Slowing-down path for a power-law cross-section

Premises

A fast atom crosses a uniform gas of number density n. The gas is cold: targets are at rest. Collisions are elastic and independent, with total cross-section σ(E) = C E^(−q), where E is the laboratory kinetic energy and q > 0. The mean free path is

λ(E) = 1/(nσ) = E^q/(nC), with λ₀ = λ(E₀).

A collision removes a mean fraction g of E, with g constant and 0 < g < 1. Path means length along the trajectory, from E₀ down to a cutoff Ec.

General statement

Continuous slowing replaces the jumps by their mean rate:

dE/dx = −gE/λ = −ngC E^(1−q).

Then d(E^q)/dx = −qngC, so E^q falls linearly with path:

R = (E₀^q − Ec^q)/(qngC) = λ₀[1 − (Ec/E₀)^q]/(qg). (1)

As q → 0, (E₀^q − Ec^q)/q → ln(E₀/Ec), giving R = ln(E₀/Ec)/(ngC).

Smallest model: two levels

For equal masses, a centre-of-mass deflection θ removes the fraction sin²(θ/2). Fix θ, so that every collision removes the same fraction g.

Take two levels, E₀ and Ec = (1 − g)E₀. One flight connects them, with mean length λ₀. The collision lowers E^q by D·E₀^q, where

D = 1 − (1 − g)^q.

Hence the mean path is

R₁ = E₀^q/(nC) = (E₀^q − Ec^q)/(DnC).

This has the form of (1): flight length and drop in E^q are both proportional to E^q.

Ladder of N collisions

Take levels Eₖ = (1 − g)^k E₀, k = 0, …, N, the last being Ec. The mean flights λₖ = λ₀(1 − D)^k, k = 0, …, N − 1, add as a geometric series:

R_N = λ₀[1 − (1 − D)^N]/D = λ₀[1 − (Ec/E₀)^q]/D. (2)

Comparison

Dividing (2) by (1) at the same g,

R_N/R = qg/D = 1 − (1 − q)g/2 + O(g²).

• The ladder reproduces (1) with qg replaced by D.
• For q = 1, D = g and the two coincide at any g.
• For 0 < q < 1, Bernoulli's inequality gives D > qg, so R_N < R.
• For N → ∞ at fixed end energies, g → 0 and R_N/R → 1.
• For q → 0, R_N → N/(nC) and R_N/R → g/[−ln(1 − g)].

Numbers

Model reflected Ar neutrals in Ar process gas with q = 0.25, E₀ = 100 eV and Ec = 1 eV. An ideal gas at 0.5 Pa and 300 K has n = 1.21 × 10²⁰ m⁻³. With an assumed σ(E₀) = 0.1 nm², λ₀ = 8.28 cm. All paths below are the model's.

The end energies fix g = 1 − (Ec/E₀)^(1/N):

N     g     R_N (cm)     R (cm)     R_N/R
1     0.990     8.28     22.9     0.362
2     0.900     12.9     25.2     0.514
7     0.482     37.3     47.0     0.795
50     0.0880     249     257     0.966

Check for N = 2: the middle level is 10 eV, and the mean flights of 8.28 cm and 4.66 cm add to 12.9 cm.

Isotropic centre-of-mass scattering has mean loss g = 1/2, for which (1) gives R = 45.3 cm. The ladder nearest in g has N = 7; its path is 21 % shorter than (1) at the same g.

Dividing (2) by (1) gives R_N/R = qg/D, plotted against g for q = 1, 1/2 and 0.25 and in the limit q → 0, with the four ladders of the table as points. All curves approach 1 as g → 0; for q < 1 the ladder falls further short of continuous slowing as g grows or q decreases. The first-order form 1 − (1 − q)g/2, drawn for q = 0.25, follows the full ratio at small g but underestimates the shortfall when one collision removes much of the energy.

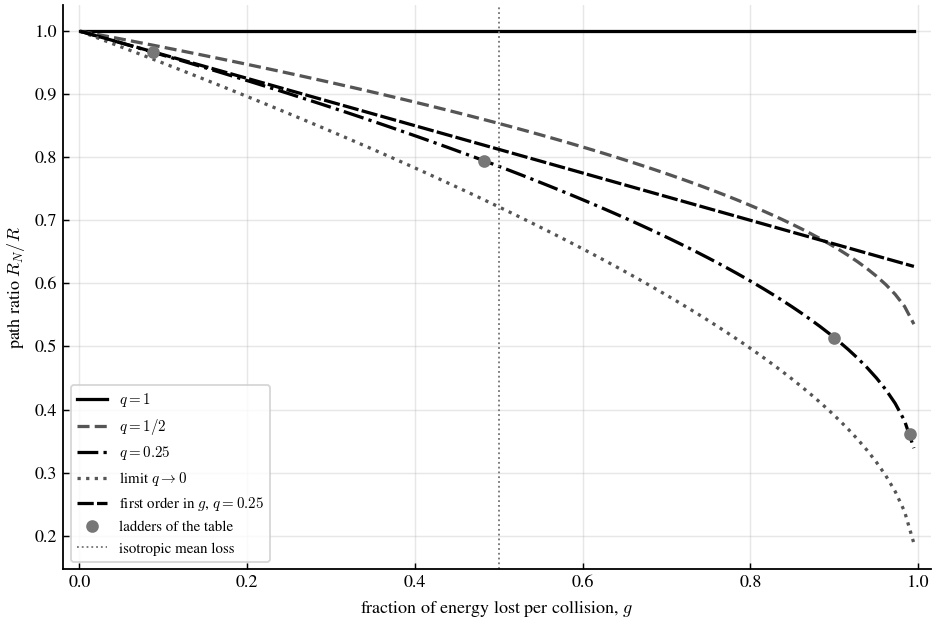

